# Local-field slowing of Debye relaxation

## Statement

A homogeneous, isotropic, linear film at temperature $T$ holds $N$ dipoles of moment $p$ per unit volume. Fields vary as $e^{-i\omega t}$, and the relative permittivity is $k=k'+ik''$. The premises are:

- The macroscopic field $E$ and polarization $P=P_b+P_d$ give the Lorentz local field $E_L=E+P/(3\varepsilon_0)$.
- The background responds instantly: $P_b=3\varepsilon_0AE_L$, with constant $A\ge0$.
- The dipoles relax with molecular time $\tau$: $\tau\dot P_d+P_d=3\varepsilon_0BE_L$. Langevin's law for $p|E_L|\ll k_BT$ gives $B=Np^2/(9\varepsilon_0k_BT)$.
- $A+B<1$.

Then, with static and high-frequency permittivities $k_s$ and $k_\infty$, and $\Delta k=k_s-k_\infty$,

$$k=k_\infty+\frac{\Delta k}{1-i\omega\tau_{\rm obs}},\qquad r\equiv\frac{\tau_{\rm obs}}{\tau}=\frac{k_s+2}{k_\infty+2}.$$

The loss $k''$ peaks at $\omega\tau_{\rm obs}=1$ with height $\Delta k/2$.

## Proof

Since $P=\varepsilon_0(k-1)E$, the local field is $(k+2)E/3$, and

$$\frac{k-1}{k+2}=A+\frac{B}{1-i\omega\tau}.$$

The frequency limits give $1-A=3/(k_\infty+2)$ and $1-A-B=3/(k_s+2)$. Define the coupling

$$g=\frac{B}{1-A}=\frac{B(k_\infty+2)}{3}=\frac{\Delta k}{k_s+2}.$$

Solving for $k$ yields

$$k-k_\infty=\frac{(k_\infty+2)g}{1-g-i\omega\tau},$$

which is the stated form with $r=1/(1-g)$ and $\Delta k=(k_\infty+2)g/(1-g)$. With $x=\omega\tau_{\rm obs}$,

$$k'=k_\infty+\frac{\Delta k}{1+x^2},\qquad k''=\frac{\Delta k\,x}{1+x^2}.$$

The slope $dk''/dx$ has the sign of $1-x^2$, which establishes the peak.

The slowing is feedback: at $E=0$, $P=P_d/(1-A)$, so $\tau\dot P_d=-(1-g)P_d$.

## Scaling and limits

**Dimensions.** The six quantities $N,p,\varepsilon_0,k_BT,\omega,\tau$ span four independent dimensions. Buckingham's theorem leaves two groups, $\omega\tau$ and $B$, besides $A$. The ratio $r$ depends on $A$ and $B$ through $g$.

**Frequency.** Geometric series give:

| Regime | $(k'-k_\infty)/\Delta k$ | $k''/\Delta k$ |
|---|---|---|
| $x\ll1$ | $1-x^2+\dots$ | $x-x^3+\dots$ |
| $x\gg1$ | $x^{-2}-x^{-4}+\dots$ | $x^{-1}-x^{-3}+\dots$ |

The leading loss terms cross at $x=1$. They equal $(k_\infty+2)g\,r^2\omega\tau$ below and $(k_\infty+2)g/(\omega\tau)$ above. Feedback thus multiplies the low-frequency loss by $r^2$ and drops out of the leading high-frequency loss.

**Density and temperature.** At fixed $p$ and $k_\infty$, $g=T_0/T$, with $T_0=Np^2(k_\infty+2)/(27\varepsilon_0k_B)$. For $g\ll1$, a dilute or hot film, $r=1+g+g^2+\dots$ and

$$\Delta k=\left(\frac{k_\infty+2}{3}\right)^2\frac{Np^2}{3\varepsilon_0k_BT}\,(1+g+\dots).$$

As $g\to1$, $r=T/(T-T_0)$ diverges, and $\Delta k=(k_\infty+2)(r-1)$ diverges with it. The crossover, where the added time $\tau_{\rm obs}-\tau$ equals $\tau$, lies at $g=1/2$: $T=2T_0$, or $k_s=2k_\infty+2$.

The full ratio $r=T/(T-T_0)$ is compared with its first-order estimate $1+g$ as a function of $T/T_0$, at fixed $N$, $p$ and $k_\infty$. In a hot film the two curves merge and approach $r=1$, the value without feedback, while at the crossover the estimate gives $3/2$ instead of $2$. On further cooling the full ratio rises steeply toward its divergence at $T_0$, whereas the estimate stays below $2$.

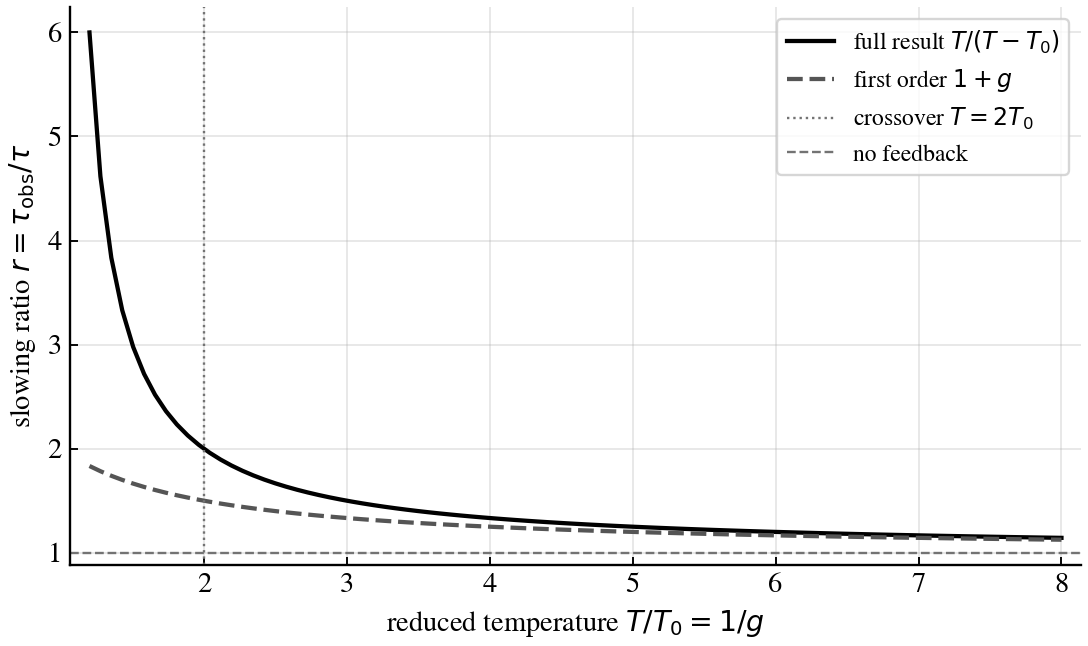

**Background.** At fixed $B$ and small $k_\infty-1$,

$$r=\frac{1}{1-B}\left[1+\frac{B(k_\infty-1)}{3(1-B)}+\dots\right].$$

For larger backgrounds, $r=(k_c+2)/(k_c-k_\infty)$ diverges at $k_c=3/B-2$, and, for $B\le1/2$, the crossover lies at $k_\infty=3/(2B)-2$.

## Dilute water in porous silica

Model the wet film as a homogeneous medium with $k_s$ = 3.0 and $k_\infty$ = 2.2. Then $B$ = 0.114, $g$ = 0.160 and $r$ = 1.19, and the loss peak is 0.400. The film lies on the weak-coupling side of the crossover. The first-order estimate $1+g$ falls short of $r$ by the fraction $g^2$, or 2.56 %.

An assumed $\tau$ = 1 ns gives $\tau_{\rm obs}$ = 1.19 ns. The model's loss peaks at 134 MHz, against $1/(2\pi\tau)$ = 159 MHz.

At 300 K, an assumed $p$ = 2 debye gives the model values $N$ = 8.48 × 10²⁰ cm⁻³ and $T_0$ = 48 K. Each of three separate changes reaches the crossover:

- raising $N$ to 2.65 × 10²¹ cm⁻³, where $k_s$ = 6.40;
- cooling to 96 K;
- raising $k_\infty$ to 11.1.